\section{Loading-rate law of the brittle--ductile transition}

A cracked crystal loaded at a constant rate cleaves if the stress intensity reaches its critical value before dislocations have moved far enough to shield the crack tip. This appendix derives the relation between loading rate and transition temperature from the law of dislocation speed, shows that its slope gives the activation energy of glide, and applies it to a crystal whose dislocation speed depends on doping.

\subsection{Premises and conventions}

\begin{enumerate}
\item The crystal is linear elastic and isotropic, the crack front is straight, and the load is pure mode I in plane strain. The applied stress intensity is $K(t)=\dot K t$ with constant $\dot K>0$. The absolute temperature $T$ is constant during a test. An unshielded crack cleaves at $K=K_c$.
\item A straight dislocation lies parallel to the crack front on a slip plane that contains the front. Its distance from the front is $r$. The slip plane makes the angle $\theta$ with the crack plane ahead of the tip, $0<\theta<\pi$. The Burgers vector makes the angle $\varphi$ with the radial direction in the slip plane, $|\varphi|<\pi/2$. The sign of the dislocation is such that a positive resolved shear stress $\tau$ drives it away from the tip.
\item The dislocation speed is
\begin{equation}
v(\tau,T)=v_0\left(\frac{\tau}{\tau_0}\right)^{m}\exp\left(-\frac{U}{k_BT}\right),
\label{eq:speed}
\end{equation}
with constants $v_0,\tau_0,U>0$ and $m\ge 1$.
\item The dislocation starts from $r_0>0$ when $K=K_0$, where $0\le K_0<K_c$. Its driving stress is the singular crack-tip stress of the applied $K$.
\item Shielding is taken as established when the dislocation reaches the distance $L>r_0$. The value of $K$ at that moment is called $K_L$. A test is ductile if $K_L<K_c$ and brittle if $K_L>K_c$; the transition is $K_L=K_c$.
\item The quantities $K_c,K_0,L,r_0,\theta,\varphi$ depend neither on $T$ nor on $\dot K$.
\end{enumerate}

The fourth and sixth premises are relaxed below.

\subsection{Stress on the dislocation}

With $x$ along the crack plane ahead of the tip and $y$ normal to it, the singular mode-I field contains
\begin{equation}
\begin{aligned}
\sigma_{yy}-\sigma_{xx}&=\frac{K}{\sqrt{2\pi r}}\,2\cos\frac{\theta}{2}\sin\frac{\theta}{2}\sin\frac{3\theta}{2},\\
\sigma_{xy}&=\frac{K}{\sqrt{2\pi r}}\cos\frac{\theta}{2}\sin\frac{\theta}{2}\cos\frac{3\theta}{2}.
\end{aligned}
\end{equation}
Rotation to polar axes gives
\begin{equation}
\begin{aligned}
\sigma_{r\theta}&=(\sigma_{yy}-\sigma_{xx})\sin\theta\cos\theta+\sigma_{xy}\cos 2\theta\\
&=\frac{K}{\sqrt{2\pi r}}\cos\frac{\theta}{2}\sin\frac{\theta}{2}
\left[\sin\frac{3\theta}{2}\sin2\theta+\cos\frac{3\theta}{2}\cos2\theta\right].
\end{aligned}
\end{equation}
The bracket equals $\cos(2\theta-3\theta/2)=\cos(\theta/2)$.

The slip-plane normal is $\mathbf e_\theta$, and the slip direction is $\cos\varphi\,\mathbf e_r+\sin\varphi\,\mathbf e_z$. The resolved shear stress is therefore $\sigma_{r\theta}\cos\varphi+\sigma_{\theta z}\sin\varphi$. Since $\sigma_{\theta z}=0$ in plane strain,
\begin{equation}
\tau=\frac{gK}{\sqrt{2\pi r}},\qquad
g=\sin\frac{\theta}{2}\cos^2\frac{\theta}{2}\cos\varphi .
\label{eq:tau}
\end{equation}
The stated ranges of the angles make $g$ positive. The stress grows with the load and falls as the dislocation moves outward, so the speed must be integrated along the path.

\subsection{Motion during loading}

Inserting \eqref{eq:tau} into \eqref{eq:speed} gives
\begin{equation}
\frac{dr}{dt}=v_0\left(\frac{gK}{\tau_0\sqrt{2\pi r}}\right)^m e^{-U/k_BT}.
\end{equation}
Because $dK=\dot K\,dt$, the load can replace time as the independent variable. With
\begin{equation}
w=\frac{v_0e^{-U/k_BT}}{\dot K},\qquad c=\frac{g}{\tau_0\sqrt{2\pi}},
\label{eq:w}
\end{equation}
the equation of motion becomes
\begin{equation}
\frac{dr}{dK}=w\,c^m K^m r^{-m/2}.
\end{equation}
The variables separate:
\begin{equation}
\int_{r_0}^{r}s^{m/2}\,ds=w\,c^m\int_{K_0}^{K}q^m\,dq .
\end{equation}
Both integrals are elementary, and
\begin{equation}
\frac{2}{m+2}\left[r^{(m+2)/2}-r_0^{(m+2)/2}\right]
=\frac{w\,c^m}{m+1}\left[K^{m+1}-K_0^{m+1}\right].
\label{eq:path}
\end{equation}
The right-hand side increases with $K$, so $r$ increases throughout the loading and passes $L$ once.

\subsection{The transition condition}

Define
\begin{equation}
B=\frac{m+2}{2(m+1)}\,c^m\,
\frac{K_c^{m+1}-K_0^{m+1}}{L^{(m+2)/2}-r_0^{(m+2)/2}} .
\label{eq:B}
\end{equation}
Let $\tau_L=gK_c/\sqrt{2\pi L}$ be the stress at distance $L$ and load $K_c$. Factoring $K_c$ and $L$ out of \eqref{eq:B} gives the equivalent form
\begin{equation}
B=\frac{m+2}{2(m+1)}\,\frac{K_c}{L}\left(\frac{\tau_L}{\tau_0}\right)^m
\frac{1-(K_0/K_c)^{m+1}}{1-(r_0/L)^{(m+2)/2}} .
\label{eq:Bscaled}
\end{equation}
Thus $B$ is a stress intensity per length, and $Bv_0$ is a loading rate.

Setting $r=L$ and $K=K_L$ in \eqref{eq:path}, and eliminating the distances with \eqref{eq:B}, yields
\begin{equation}
K_L^{m+1}=K_0^{m+1}+
\frac{\dot K}{Bv_0e^{-U/k_BT}}\left(K_c^{m+1}-K_0^{m+1}\right).
\label{eq:KL}
\end{equation}
Hence $K_L<K_c$ if and only if $\dot K<Bv_0e^{-U/k_BT}$. The boundary between ductile and brittle tests is
\begin{equation}
\boxed{\;\dot K=Bv_0\exp\left(-\frac{U}{k_BT_c}\right)\;}
\label{eq:law}
\end{equation}
The critical rate rises with temperature. At a fixed rate $\dot K<Bv_0$ there is thus one transition temperature, with brittle tests below it and ductile tests above it:
\begin{equation}
T_c=\frac{U}{k_B\ln(Bv_0/\dot K)} .
\label{eq:Tc}
\end{equation}

\subsection{Slope and activation energy}

With any fixed reference rate $\dot K_*$, the logarithm of \eqref{eq:law} reads
\begin{equation}
\ln\frac{\dot K}{\dot K_*}=\ln\frac{Bv_0}{\dot K_*}-\frac{U}{k_BT_c}.
\end{equation}
A plot of $\ln(\dot K/\dot K_*)$ against $1/T_c$ is a straight line of slope $-U/k_B$. Two transition temperatures $T_a$ and $T_b$, belonging to the rates $\dot K_a$ and $\dot K_b$, determine the energy:
\begin{equation}
U=\frac{k_B\ln(\dot K_b/\dot K_a)}{1/T_a-1/T_b}.
\label{eq:twopoint}
\end{equation}
Differentiation of the logarithmic law also gives the rate sensitivity,
\begin{equation}
\frac{dT_c}{d\ln\dot K}=\frac{k_BT_c^2}{U}.
\end{equation}

The stress exponent $m$ enters the intercept through $B$ and is absent from the slope. The reason lies in the path integral: the factor $e^{-U/k_BT}$ is the same at every stress the dislocation meets, so it leaves the integral as a common factor.

The law can also be read as a distance rule. The loading time to $K_c$ is $t_c=K_c/\dot K$, and \eqref{eq:law} is equivalent to
\begin{equation}
v(\tau_0,T_c)\,t_c=\frac{K_c}{B}.
\label{eq:distance}
\end{equation}
At every point of the transition line, a dislocation held at the stress $\tau_0$ would cover the same distance during the loading time.

\subsection{Temperature-dependent prefactors}

Let the sixth premise be relaxed, and let the parameters of the speed law other than $U$ also vary with temperature. Each test is isothermal, so the integration above still holds at each $T$, with $Bv_0$ replaced by a function $P(T)$. The energy read from the local slope is
\begin{equation}
U_{\mathrm{app}}=-k_B\frac{d\ln\dot K}{d(1/T_c)} .
\end{equation}
Since $d(1/T)=-dT/T^2$, this becomes
\begin{equation}
U_{\mathrm{app}}=U+k_BT_c^2\left.\frac{d\ln P}{dT}\right|_{T_c}.
\end{equation}
The slope therefore equals the glide value at a given temperature precisely when $dP/dT=0$ there.

If $K_c$ alone varies, \eqref{eq:B} gives
\begin{equation}
U_{\mathrm{app}}=U+\frac{m+1}{1-(K_0/K_c)^{m+1}}\,
k_BT_c^2\,\frac{d\ln K_c}{dT}.
\end{equation}
A critical stress intensity that rises with temperature thus makes the apparent energy larger than $U$. One that falls makes it smaller.

\subsection{Interacting dislocations}

The closed form of $B$ belongs to one dislocation in the crack-tip field. The slope follows under a weaker premise. Let $N$ dislocations have distances $r_1,\dots,r_N$, and let the resolved stress on the $i$th be
\begin{equation}
\tau_i=F_i(r_1,\dots,r_N;K).
\end{equation}
The functions $F_i$ may contain image stresses and the mutual stresses of the dislocations. They are smooth on the region of the motion and contain neither $T$ nor $\dot K$. With a speed law that is odd in stress,
\begin{equation}
\frac{dr_i}{dK}=w\,\mathrm{sgn}(F_i)\left|\frac{F_i}{\tau_0}\right|^m,
\label{eq:many}
\end{equation}
where $w$ is the combination defined in \eqref{eq:w}. For $m\ge1$ the right-hand side is locally Lipschitz in the distances, so fixed starting positions at $K_0$ determine one solution. Temperature and loading rate enter this solution through $w$ alone:
\begin{equation}
r_i=R_i(K;w).
\end{equation}
Emission during loading preserves this property if a new dislocation is placed at a fixed distance whenever a condition on $K$ and the existing distances is met. Such a condition contains neither temperature nor rate.

Let the transition be defined by an equation $\Phi(r_1,\dots,r_N)=0$ at $K=K_c$. This may require that the leading dislocation has reached $L$, or that the total shielding has reached a prescribed value. If the equation has one root $w=w_c$, that root depends neither on $T$ nor on $\dot K$, and \eqref{eq:w} gives
\begin{equation}
\dot K=\frac{v_0}{w_c}\exp\left(-\frac{U}{k_BT_c}\right).
\end{equation}
The interactions change the intercept and leave the slope at $-U/k_B$. For the single dislocation treated above, $w_c=1/B$.

\subsection{Dopant-dependent speed}

Let two dopings $j=1,2$ of the same crystal have speed parameters $v_{0,j}$ and $U_j$, with all other quantities equal. Then $B$ is common to both, and each doping has its own line,
\begin{equation}
\dot K=Bv_{0,j}\exp\left(-\frac{U_j}{k_BT_{c,j}}\right).
\label{eq:doping}
\end{equation}
Two consequences follow by division. At a common temperature, the ratio of the critical rates equals the ratio of the dislocation speeds at equal stress:
\begin{equation}
\frac{\dot K_1}{\dot K_2}=\frac{v_1(\tau,T)}{v_2(\tau,T)} .
\label{eq:ratio}
\end{equation}
At a common loading rate,
\begin{equation}
v_1(\tau,T_{c,1})=v_2(\tau,T_{c,2}) .
\label{eq:isospeed}
\end{equation}
The two transition temperatures are therefore those at which the dislocations of the two dopings are equally fast.

Two special cases separate the roles of the parameters. If the prefactors $v_{0,j}$ are equal, then $T_{c,1}/T_{c,2}=U_1/U_2$. If the energies have the common value $U$, the lines are parallel and
\begin{equation}
\frac{1}{T_{c,1}}-\frac{1}{T_{c,2}}=\frac{k_B}{U}\ln\frac{v_{0,1}}{v_{0,2}} .
\end{equation}
In the second case the doping with the larger prefactor has the lower transition temperature. A shift of $T_c$ at one loading rate does not distinguish the two cases; the slopes of the two lines do.

\subsection{Numerical illustration: a model of doped GaAs}

Consider a model crystal that stands for GaAs in two states of doping. All its parameters are assumed, and the resulting temperatures belong to the model. The assumed geometry is $\theta=\pi/3$ and $\varphi=\pi/6$, so that $g=$ 0.325. The other assumed common parameters are $m=$ 1.5, $\tau_0=$ 10 MPa, $K_c=$ 0.45 MPa\,m$^{1/2}$, $K_0=$ 0.2 MPa\,m$^{1/2}$, $r_0=$ 0.1 $\mu$m and $L=$ 10 $\mu$m. Doping 1 has the assumed values $v_{0,1}=$ 1000 m/s and $U_1=$ 1.2 eV; doping 2 has the assumed values $v_{0,2}=$ 4000 m/s and $U_2=$ 1.5 eV.

The stress at distance $L$ and load $K_c$ is $\tau_L=$ 18.4 MPa. Equation \eqref{eq:Bscaled} then gives $K_c/B=$ 6.57 $\mu$m, the distance in \eqref{eq:distance} common to both dopings. Equation \eqref{eq:Tc} yields the following transition temperatures.

\begin{center}
\begin{tabular}{ccc}
\hline
$\dot K$ (kPa\,m$^{1/2}$/s) & $T_{c,1}$ (K) & $T_{c,2}$ (K)\\
\hline
1 & 558.1 & 660.9\\
10 & 614.9 & 724.3\\
100 & 684.5 & 801.0\\
\hline
\end{tabular}
\end{center}

At each of these rates doping 2 has the higher transition temperature, although its prefactor $v_{0,2}$ is the larger one. Its higher activation energy outweighs the prefactor here.

Applied to the first and last rows, \eqref{eq:twopoint} returns 1.20 eV for doping 1 and 1.50 eV for doping 2, the energies put into the speed law.

The condition \eqref{eq:KL} shows the approach to the transition. At the temperature $T_{c,1}$ of the middle row, half the loading rate of that row lets the dislocation in doping 1 reach $L$ at $K_L=$ 0.358 MPa\,m$^{1/2}$. This is below $K_c$, so the test is ductile.

At a common temperature of 650 K, the critical rates are 34.0 kPa\,m$^{1/2}$/s for doping 1 and 0.642 kPa\,m$^{1/2}$/s for doping 2. Their ratio, 53.0, is the ratio of the dislocation speeds at equal stress, as \eqref{eq:ratio} requires. A test at 10 kPa\,m$^{1/2}$/s lies between the two critical rates: at this temperature the model crystal is ductile with doping 1 and brittle with doping 2.

The critical loading rate $\dot K$ is plotted on a logarithmic scale against the inverse transition temperature for both dopings, with $m$, $\tau_0$, $K_c$, $K_0$, $r_0$, $L$ and the geometry fixed at the values assumed above. Both lines are straight, and that of doping 2 is steeper because its activation energy is higher; tests below a line are ductile for that doping, and tests above it are brittle. The marked test at 650 K and 10 kPa\,m$^{1/2}$/s lies between the two lines.

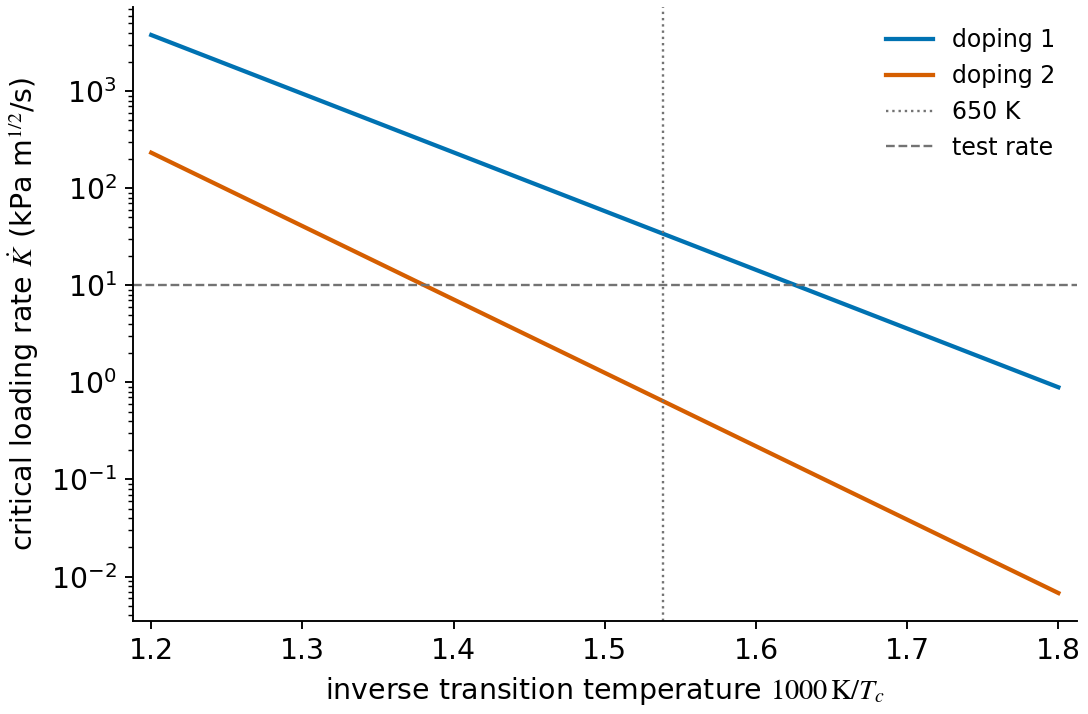

